# Does a ferroelectric neuron waste the rest of its pulse?

Take a model transistor whose $\mathrm{Hf_{0.5}Zr_{0.5}O_2}$ gate layer acts through a single ferroelectric grain. Identical voltage pulses of width $t_p$ arrive at the gate. The grain switches after $m$ sequential, irreversible nucleation events, and the neuron "fires" in the pulse that contains the last of them. Let $N$ be the number of that pulse, counted from 1.

The premises are:

- While a pulse is on, the next event has a constant rate $1/\tau$, the same for all $m$ steps.
- Between pulses nothing happens: no event occurs and none is undone.
- **At most one event can occur per pulse.**

With $x=t_p/\tau$ and $p=1-e^{-x}$, these premises give

$$\langle N\rangle=\frac{m}{p},\qquad \frac{\sigma_N}{\langle N\rangle}=\sqrt{\frac{1-p}{m}} .$$

The third premise is the one to examine.

## Where the assumption enters

Let $W_j$ be the pulse-on time that step $j$ waits for its event. The $W_j$ are independent and exponential with mean $\tau$. If a pulse allows one event at most, step $j$ starts at the beginning of a fresh pulse and uses $G_j=\lceil W_j/t_p\rceil$ pulses, where $\lceil\ \rceil$ means rounding up. Then

$$P(G_j=n)=e^{-(n-1)x}-e^{-nx}=(1-p)^{n-1}p .$$

This is a geometric distribution with mean $1/p$ and variance $(1-p)/p^2$. Adding $m$ independent copies gives the mean $m/p$ and the variance $m(1-p)/p^2$, hence the result above.

**Pause and predict.** Now let the next step start its wait at the instant the previous event occurs, even in mid-pulse. What happens to the rounding?

*Answer.* It moves outside the sum:

$$N_1=\sum_{j=1}^{m}\left\lceil \frac{W_j}{t_p}\right\rceil
\quad\longrightarrow\quad
N_f=\left\lceil \frac{1}{t_p}\sum_{j=1}^{m}W_j\right\rceil .$$

Here $N_1$ is the restricted count and $N_f$ the free one. For the same waiting times $N_f\le N_1$, because the restricted grain discards the rest of a pulse after every event, while the free grain discards it after the last event alone. For $m=1$ the two counts coincide.

## The mean without the assumption

Write $T=\sum_j W_j$ and let $U=N_f-T/t_p$ be the unused fraction of the final pulse, with $0\le U<1$. Since $\langle T\rangle=m\tau$,

$$\langle N_f\rangle=\frac{m}{x}+\langle U\rangle .$$

**Pause and predict.** If $x$ is small, the distribution of $T$ extends over many pulses. What should $\langle U\rangle$ be?

*Answer.* One half, if the final event is equally likely at every point within its pulse. To prove this, take the Fourier coefficients of the position of $T/t_p$ within a pulse. For integer $k\neq0$,

$$\left\langle e^{2\pi i kT/t_p}\right\rangle=\left(1-\frac{2\pi i k}{x}\right)^{-m},\qquad
\left|\left\langle e^{2\pi i kT/t_p}\right\rangle\right|\le\left(\frac{x}{2\pi|k|}\right)^{m}.$$

For $m\ge2$ these bounds can be summed over $k$. The probability density of $U$ therefore differs from 1 by no more than

$$\delta_m=2\,\zeta(m)\left(\frac{x}{2\pi}\right)^m,\qquad \zeta(m)=\sum_{k=1}^{\infty}k^{-m}.$$

So $\langle U\rangle=\tfrac12+O(x^m)$. The restricted mean expands as

$$\frac{m}{1-e^{-x}}=\frac{m}{x}+\frac m2+O(x),$$

and subtraction gives the first correction, at fixed $m\ge2$ and small $x$:

$$\boxed{\langle N_f\rangle-\langle N_1\rangle=-\frac{m-1}{2}+O(x)}$$

Each of the first $m-1$ events saves half a pulse on average.

**Pause and predict.** The chance that a pulse has room for two or more events is $1-e^{-x}(1+x)=x^2/2+O(x^3)$. Does the shift in the mean vanish as $x\to0$?

*Answer.* No. The shift tends to $-(m-1)/2$ pulses. What vanishes is the shift relative to the mean, which is $-(m-1)x/(2m)$ to first order.

## The spread without the assumption

Since $N_f=T/t_p+U$ and $T$ has variance $m\tau^2$,

$$\operatorname{Var}N_f=\frac{m}{x^2}+\operatorname{Var}U+2\operatorname{Cov}\!\left(\frac{T}{t_p},U\right).$$

A uniform $U$ has variance $1/12$, so $\operatorname{Var}U=1/12+O(x^m)$. For the covariance, note that multiplying the density of $T$ for $m$ events by $t$ gives $m\tau$ times the density for $m+1$ events. Hence

$$\operatorname{Cov}\!\left(\frac{T}{t_p},U\right)=\frac mx\left(\langle U\rangle_{m+1}-\langle U\rangle_m\right)=O(x^{m-1}),$$

where the subscript is the number of events. Therefore

$$\operatorname{Var}N_f=\frac{m}{x^2}+\frac1{12}+O(x^{m-1}).$$

**Pause and predict.** The free grain fires earlier. Is its *relative* spread smaller or larger than that of the restricted grain?

*Answer.* Compare the two expansions:

$$\frac{\sigma_f}{\langle N_f\rangle}=\frac1{\sqrt m}\left(1-\frac{x}{2m}+O(x^2)\right),\qquad
\frac{\sigma_1}{\langle N_1\rangle}=\frac{e^{-x/2}}{\sqrt m}=\frac1{\sqrt m}\left(1-\frac x2+O(x^2)\right).$$

Their ratio is

$$\boxed{\frac{\sigma_f/\langle N_f\rangle}{\sigma_1/\langle N_1\rangle}=1+\frac{m-1}{2m}\,x+O(x^2)}$$

For $m\ge2$ and small $x$ the relative spread is larger. The standard deviations themselves agree at order $1/x$, but the free one is divided by a smaller mean.

## How large is it in the neuron?

Let the pulses be 200 ns wide. Assume $\tau=$ 1000 ns and $m=$ 5 for the model grain. Then $x=$ 0.200 and $p=$ 0.181. The chance of two or more events in a pulse, with further events available, is 0.0175.

For these parameters $\delta_m=$ 6.8 × 10⁻⁸, so the table uses $m/x+1/2$ and $m/x^2+1/12$ for the free grain.

| Quantity | At most one event per pulse | Free succession |
|---|---:|---:|
| Mean firing pulse | 27.6 | 25.5 |
| Standard deviation, pulses | 11.2 | 11.2 |
| Relative standard deviation | 0.405 | 0.439 |

The mean moves by −2.08 pulses, against a first-order prediction of −2. The relative spread rises by 8.39%, against a first-order prediction of 8%.

An independent route to the free mean is to add up the probabilities that the neuron has not yet fired after $n$ pulses:

$$\langle N_f\rangle=\sum_{n=0}^{\infty}e^{-nx}\sum_{k=0}^{m-1}\frac{(nx)^k}{k!}.$$

It gives 25.5 pulses, in agreement with the table.

**Last prediction.** Halve the pulse width and keep $\tau$ and $m$. Which of the two corrections halves?

*Answer.* To first order, the one in the relative spread: it falls to 4%. The mean shift barely changes, at −2.04 pulses, because its leading term $-(m-1)/2$ does not contain the pulse width.

Free succession gives a larger relative spread than at most one event per pulse at every pulse width $t_p$ plotted here, with $\tau=$ 1000 ns and $m=$ 5 held fixed. Both curves approach $1/\sqrt m$ for short pulses, and the gap between them widens as the pulses lengthen.

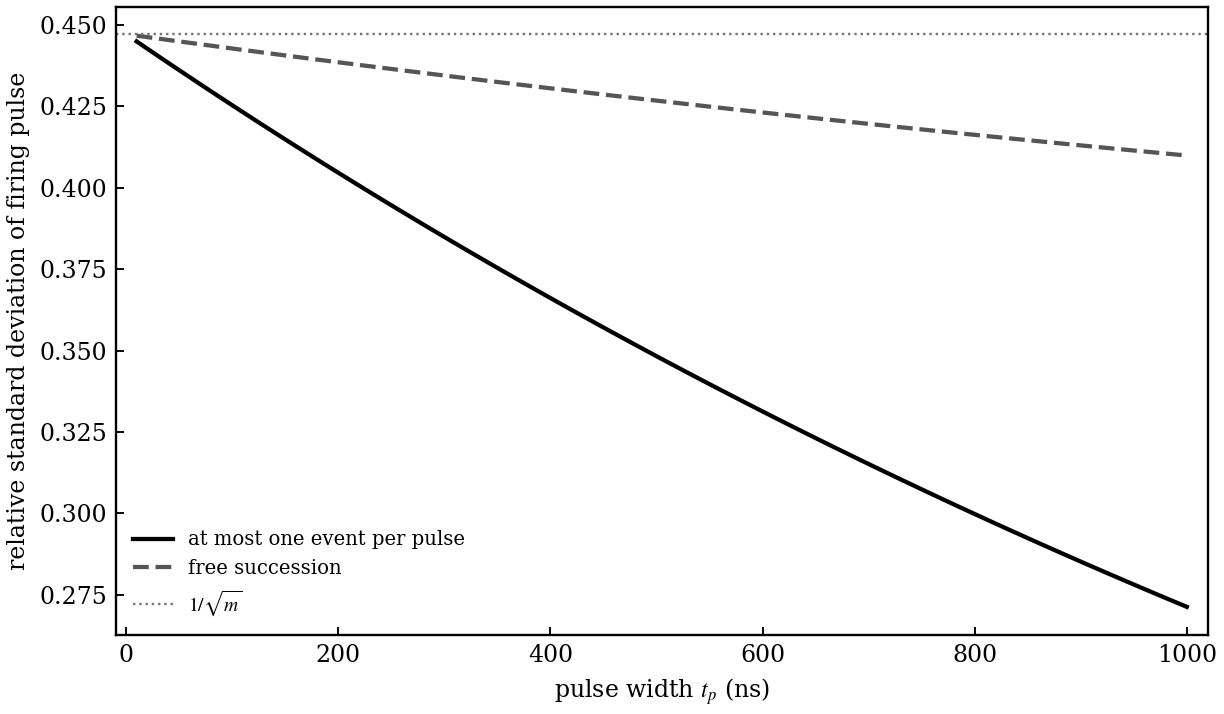

